\section*{Congruent effusion as the minimum of molecular flux}

\textbf{Premises.} Pure MO$_x$ has unit activity and fixed composition; $T$ is fixed. The ideal vapour is in equilibrium with the solid and effuses into vacuum. All species share one effusion probability, set to 1. $J$ counts molecules per orifice area and time. The $p(\mathrm{O_2})$ interval contains the stationary point found below.

\subsection*{Theorem}
Species $i$ is M$_{a_i}$O$_{b_i}$, with M, O and O$_2$ included. Its chemical potential is $g_i=a_ig_{\rm M}+b_ig_{\rm O}$, and $g_{\rm M}+xg_{\rm O}$ is fixed by the solid. Hence
\begin{equation}
J_i\propto p_{\rm O}^{\nu_i},\quad \nu_i=b_i-xa_i,\quad p_{\rm O}\propto p(\mathrm{O_2})^{1/2}.
\end{equation}
With $J=\sum_i J_i$,
\begin{equation}
\frac{dJ}{d\ln p_{\rm O}}=\sum_i b_iJ_i-x\sum_i a_iJ_i,\qquad
\frac{d^2J}{d(\ln p_{\rm O})^2}=\sum_i\nu_i^2J_i>0 .
\end{equation}
The slope vanishes if and only if the escaping O/M equals $x$. Strict convexity makes this point the unique minimum.

\subsection*{Dimensional analysis for MgO}
Let $K_A=p_{\rm Mg}p_{\rm O}$, $K_D=p_{\rm O}^2/p(\mathrm{O_2})$ and $P=p_{\rm MgO}$, all constant at fixed $T$. Since $J_i=p_i/\sqrt{2\pi m_ikT}$, define
\begin{equation}
v=\frac{\sqrt2\,p_{\rm O}}{K_D},\quad
\Lambda=\frac{2K_A}{K_D^2}\sqrt{\frac{m_{\rm O}}{m_{\rm Mg}}},\quad
\beta=\frac{\sqrt2\,P}{K_D}\sqrt{\frac{m_{\rm O}}{m_{\rm MgO}}} .
\end{equation}
In units of $J_c=K_D/\sqrt{4\pi m_{\rm O}kT}$, with terms in the order Mg, MgO, O, O$_2$,
\begin{equation}
j=\frac{\Lambda}{v}+\beta+v+\frac{v^2}{2},\qquad p(\mathrm{O_2})=\frac{K_D}{2}v^2 .
\end{equation}
The minimum obeys
\begin{equation}
v_*^2(1+v_*)=\Lambda,\qquad j_*=\beta+2v_*+\tfrac32v_*^2 .
\end{equation}

\subsection*{Regimes}
\textbf{Pressure}, at fixed $\Lambda,\beta$:
\begin{equation}
j=\Lambda/v+\beta+O(v)\ (v\to0),\qquad j=v^2/2+v+O(1)\ (v\to\infty).
\end{equation}
$J$ falls as $p(\mathrm{O_2})^{-1/2}$, then rises as $p(\mathrm{O_2})$.

\textbf{Small $\Lambda$} (O carries more oxygen atoms than O$_2$). Expand $v_*=\sqrt\Lambda\,(1+v_*)^{-1/2}$:
\begin{equation}
v_*=\Lambda^{1/2}-\tfrac12\Lambda+\dots,\qquad j_*-\beta=2\Lambda^{1/2}+\tfrac12\Lambda+\dots
\end{equation}

\textbf{Large $\Lambda$} (O$_2$ carries more oxygen atoms than O). Expand $v_*=\Lambda^{1/3}(1+1/v_*)^{-1/3}$:
\begin{equation}
v_*=\Lambda^{1/3}-\tfrac13+\dots,\qquad j_*-\beta=\tfrac32\Lambda^{2/3}+\Lambda^{1/3}+\dots
\end{equation}
Crossover: O and O$_2$ carry equal numbers of oxygen atoms at $v_*=1$, so $\Lambda=2$.

\textbf{Molecular oxide.} $\beta$ shifts $j_*$, not $v_*$. With $h=2v_*+\frac32v_*^2$, $j_*=h(1+\beta/h)$ for small $\beta$ and $j_*=\beta(1+h/\beta)$ for large $\beta$; the crossover is $\beta=h$. For $\beta\to\infty$, MgO supplies over half the flux between
\begin{equation}
v_-=\frac{\Lambda}{\beta}\left(1+\frac{\Lambda}{\beta^2}+\dots\right),\qquad v_+=\sqrt{2\beta}-1+\dots,
\end{equation}
the roots of $\Lambda/v+v+v^2/2=\beta$.

\subsection*{Numbers at 2000 K}
Model system with assumed constants $K_A=$ 0.02 Pa$^2$, $K_D=$ 0.04 Pa, $P=$ 0.001 Pa; masses 24.305 amu (Mg) and 15.999 amu (O).

\begin{itemize}
\item $\Lambda=$ 20.3, $\beta=$ 0.0223.
\item $v_*=$ 2.43; the two-term large-$\Lambda$ form gives 2.39.
\item Minimum at $p(\mathrm{O_2})=$ 0.118 Pa, with $p_{\rm Mg}=$ 0.291 Pa and $p_{\rm O}=$ 0.0688 Pa.
\item $J_*=$ 57.3 molecules per \AA$^2$ and second; MgO molecules make up 0.162 \% of them.
\end{itemize}
Here $v_*>1$, so O$_2$ removes more oxygen atoms than O, and $\beta<h$. The escaping O/Mg is 1.

The oxygen pressure $p(\mathrm{O_2})$ is varied in the plot of the total flux $J$ and its Mg, O and O$_2$ parts, with $T=$ 2000 K, $K_A=$ 0.02 Pa$^2$, $K_D=$ 0.04 Pa and $P=$ 0.001 Pa held fixed; the small MgO part is included in $J$ but not drawn separately. The Mg flux falls while the O and O$_2$ fluxes rise, and their sum has its single minimum at the marked pressure of congruent effusion, 0.118 Pa.

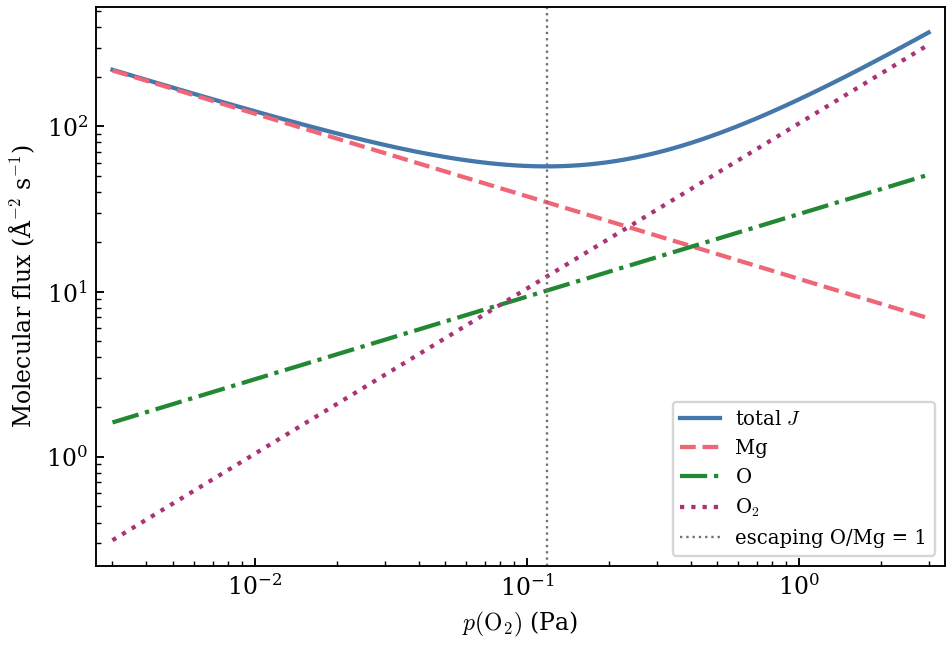

